# Gram–Charlier and cumulant expansions: from Ag displacements in α-AgI to a one-particle potential

**Conventions.** The vector $\mathbf u$ is the displacement of an Ag ion from its mean position, so $\langle\mathbf u\rangle=0$, and $p(\mathbf u)$ is its probability density. The displacement factor is $T(\mathbf h)=\langle e^{2\pi i\,\mathbf h\cdot\mathbf u}\rangle$, with $\mathbf h$ in reciprocal length without the factor $2\pi$. Repeated indices are summed. The Gaussian $p_{\rm harm}$ has the covariance of $p$, and $T_{\rm harm}$ is its transform.

## Statement

**1. Gram–Charlier series.** The two series

$$T=T_{\rm harm}\Big[1+\tfrac{(2\pi i)^3}{3!}C^{jkl}h_jh_kh_l+\tfrac{(2\pi i)^4}{4!}C^{jklm}h_jh_kh_lh_m+\dots\Big],$$

$$p=p_{\rm harm}\Big[1+\tfrac{1}{3!}C^{jkl}H_{jkl}+\tfrac{1}{4!}C^{jklm}H_{jklm}+\dots\Big]$$

are transforms of each other term by term, where $H_{j\dots m}=(-1)^n p_{\rm harm}^{-1}\,\partial_j\cdots\partial_m\,p_{\rm harm}$ for $n$ indices.

**2. Cumulant series.** If $\ln T$ is a polynomial in $\mathbf h$ of finite degree above two, $T$ is not the transform of any probability density.

**3. Potential.** For a classical ion in thermal equilibrium in a one-particle potential $V$, with $V(0)=0$,

$$V(\mathbf u)=-k_BT_K\ln\frac{p(\mathbf u)}{p(0)},$$

where $T_K$ is the temperature.

**4. Inversion along a path.** Let $u$ be the component of $\mathbf u$ along a straight migration path, let $V$ separate into a part in $u$ and a part in the other two components, and cut the Gram–Charlier series after fourth order. With $q=2\pi h$,

$$T(h)=e^{-q^2\sigma^2/2}\Big[1-\tfrac{i}{6}q^3C_3+\tfrac1{24}q^4C_4\Big].$$

Let $A_1={\rm Re}\,T(h_1)$, $A_2={\rm Re}\,T(2h_1)$, $B={\rm Im}\,T(2h_1)$ and $q_1=2\pi h_1$. Then $y=e^{q_1^2\sigma^2/2}$ is a root of

$$f(y)=A_2y^4-16A_1y+15=0,$$

and

$$\sigma^2=\frac{2\ln y}{q_1^2},\qquad C_4=\frac{24(A_1y-1)}{q_1^4},\qquad C_3=-\frac{3By^4}{4q_1^3}.$$

## Data and inferred parameters

The following values are made for this exercise, in the form in which a molecular-dynamics run for one Ag site would give them. The temperature is 500 K and $h_1$ = 0.32 Å⁻¹.

| Datum | Value | Standard error |
|---|---|---|
| $A_1$ | 0.7855 | 0.0010 |
| $A_2$ | 0.4078 | 0.0010 |
| $B$ | −0.0690 | 0.0010 |

The three errors are taken as independent; $h_1$ and the temperature carry none. The potential is evaluated at $u_b$ = 0.80 Å, an assumed point of the model path.

The smaller positive root is $y$ = 1.2808. It gives:

| Quantity | Value | Standard error |
|---|---|---|
| $\sigma^2$ (Å²) | 0.1225 | 8.7 × 10⁻⁴ |
| $C_3$ (Å³) | 0.0171 | 2.8 × 10⁻⁴ |
| $C_4$ (Å⁴) | 0.00895 | 7.8 × 10⁻⁴ |
| $V(u_b)$ (meV) | 104.0 | 0.24 |

At the opposite point, $V(-u_b)$ = 135.3 meV. At the distance $u_b$ from the mean position, the model potential is therefore lower on the positive side.

Close to the mean position the order is reversed, and the potential is higher on the positive side; the symmetric potential of the Gaussian lies between the two values at $\pm u_b$. The curves show $V(u)$ from the fourth-order series and $k_BT_Ku^2/(2\sigma^2)$ from the Gaussian alone, both at 500 K with the inferred parameters held fixed.

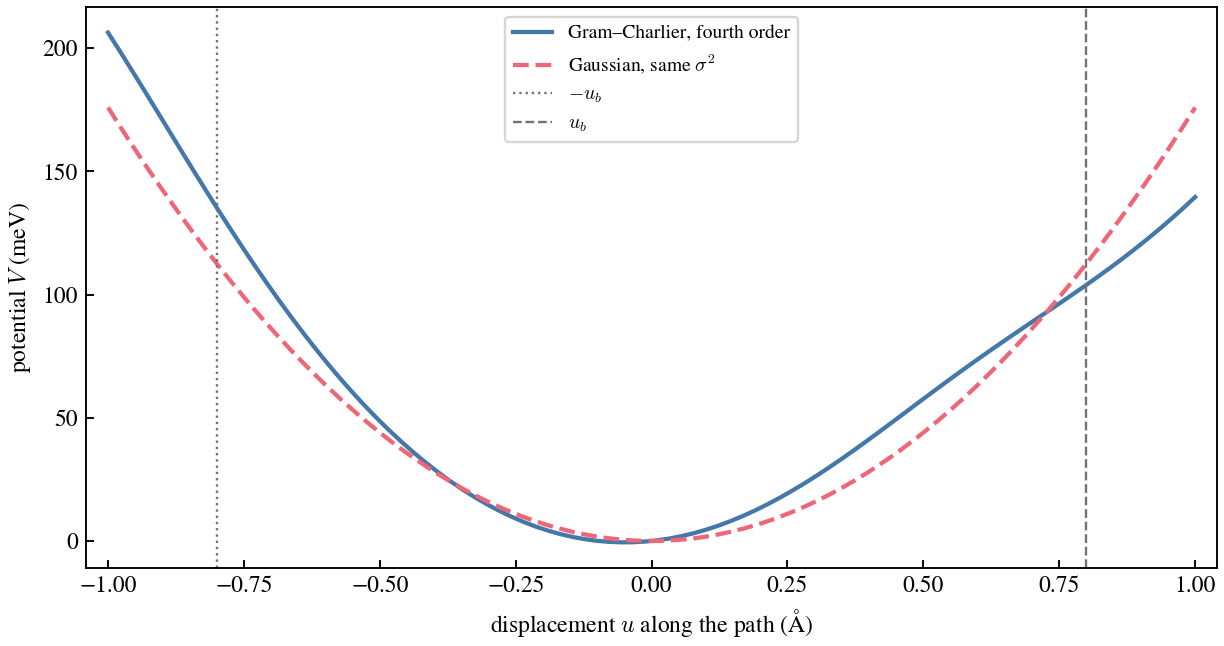

## Proofs

**Term-by-term transform.** By definition, $p_{\rm harm}H_{jkl}=-\partial_j\partial_k\partial_l\,p_{\rm harm}$. Three integrations by parts move the derivatives onto $e^{2\pi i\mathbf h\cdot\mathbf u}$; the boundary terms vanish with the Gaussian. The three signs cancel the minus sign, which leaves $(2\pi i)^3h_jh_kh_l\,T_{\rm harm}$. The fourth order follows in the same way with four derivatives.

**Cumulant series.** Marcinkiewicz's theorem states that a characteristic function of the form $e^{\rm polynomial}$ has a polynomial of degree at most two. Along a line of $\mathbf h$ on which the degree stays above two, it gives statement 2.

Third order shows the contradiction directly. Put $T(z)=\exp(-\sigma^2z^2/2-i\kappa_3z^3/6)$ with $\kappa_3\neq0$. If this entire function were a characteristic function on the real axis, its exponential moments would exist and $T(q+i\eta)=\int p\,e^{iqu-\eta u}\,du$ would hold, so that $|T(q+i\eta)|\le T(i\eta)$. But

$$\ln\frac{|T(q+i\eta)|}{T(i\eta)}=\frac{q^2}{2}(\kappa_3\eta-\sigma^2),$$

which is positive for $q\ne0$ and $\kappa_3\eta>\sigma^2$.

Expanding the logarithm of the Gram–Charlier form gives $\kappa_3=C_3$ and $\kappa_4=C_4$. The fourth-order cumulant form with the inferred parameters has $\ln|T|=-q^2\sigma^2/2+q^4C_4/24$. Hence $|T|>1$ for $h>\sqrt{12\sigma^2/C_4}/(2\pi)$ = 2.04 Å⁻¹, whereas any density obeys $|T|\le1$.

**Potential.** In classical equilibrium the momenta integrate out and $p\propto e^{-V/k_BT_K}$. Taking the ratio to $p(0)$ removes the normalisation. Under the separation premise, integration over the two other components changes $p$ along the path by a constant factor.

With $x=u/\sigma$, $\gamma_3=C_3/\sigma^3$ and $\gamma_4=C_4/\sigma^4$,

$$\frac{V}{k_BT_K}=\frac{x^2}{2}-\ln\frac{g(x)}{g(0)},$$

$$g=1+\frac{\gamma_3}{6}(x^3-3x)+\frac{\gamma_4}{24}(x^4-6x^2+3).$$

The slope at the mean position is $V'(0)=k_BT_K\gamma_3/[2\sigma(1+\gamma_4/8)]$. Since the inferred $\gamma_3$ is positive, the mean position is not the minimum of $V$.

**Inversion and choice of root.** Put $s=q_1^2\sigma^2/2=\ln y$ and $c=q_1^4C_4/24$. The real parts are $A_1=e^{-s}(1+c)$ and $A_2=e^{-4s}(1+16c)$. Eliminating $c=A_1y-1$ gives $f(y)=0$. The imaginary part is $B=-e^{-4s}(2q_1)^3C_3/6$, which gives $C_3$.

For $y>0$ the function $f$ is convex, with its minimum at $y_m=(4A_1/A_2)^{1/3}$. The data give $f(1)>0$ and $f(y_m)<0$, so there are two positive roots, one on each side of $y_m$.

The sum $g(x)+g(-x)$ at $x^2=3$ equals $2(1-\gamma_4/4)$, so a nonnegative density requires $\gamma_4\le4$. The larger root, $y$ = 2.54, gives $\gamma_4=6c/s^2$ = 6.87 and is rejected.

The smaller root gives $\gamma_3$ = 0.400 and $\gamma_4$ = 0.597. Then $g$ is a quartic with positive leading coefficient, and its values at its three stationary points are 0.530, 1.13 and 0.779. Thus $p>0$ for every $u$, and the logarithm in $V$ is defined along the whole line.

**Errors.** Differentiating $f(y)=0$ with $D=16A_1-4A_2y^3$ gives

$$ds=\frac{-16\,dA_1+y^3\,dA_2}{D},\qquad dc=y\,dA_1+A_1y\,ds.$$

The parameters follow as

$$\frac{d\sigma^2}{\sigma^2}=\frac{ds}{s},\qquad dC_4=\frac{24\,dc}{q_1^4},\qquad \frac{dC_3}{C_3}=\frac{dB}{B}+4\,ds.$$

For $U=V(u_b)/k_BT_K$, put $x=u_b/\sigma$, so that $dx=-x\,ds/(2s)$ at fixed $u_b$. Then

$$dU=-\frac{x}{2s}\Big(x-\frac{g'}{g}\Big)ds-\frac{x^3-3x}{6g}\,d\gamma_3+\Big[\frac{1}{8g(0)}-\frac{x^4-6x^2+3}{24g}\Big]d\gamma_4,$$

$$d\gamma_3=\gamma_3\Big[\frac{dB}{B}+\Big(4-\frac{3}{2s}\Big)ds\Big],\qquad d\gamma_4=\gamma_4\Big[\frac{dc}{c}-\frac{2\,ds}{s}\Big].$$

Collecting the terms for each datum gives

$$dU=K_1\,dA_1+K_2\,dA_2+K_3\,dB,$$

with $K_1$ = 3.46, $K_2$ = 2.01 and $K_3$ = 3.74. To first order, independent errors of equal size $\delta$ give

$$\delta V=k_BT_K\,\delta\sqrt{K_1^2+K_2^2+K_3^2}.$$

The collection precedes the squaring because $\sigma^2$, $C_3$ and $C_4$ share the errors of $A_1$ and $A_2$. The same rule applied to $d\sigma^2$, $dC_3$ and $dC_4$ gives the other standard errors in the table.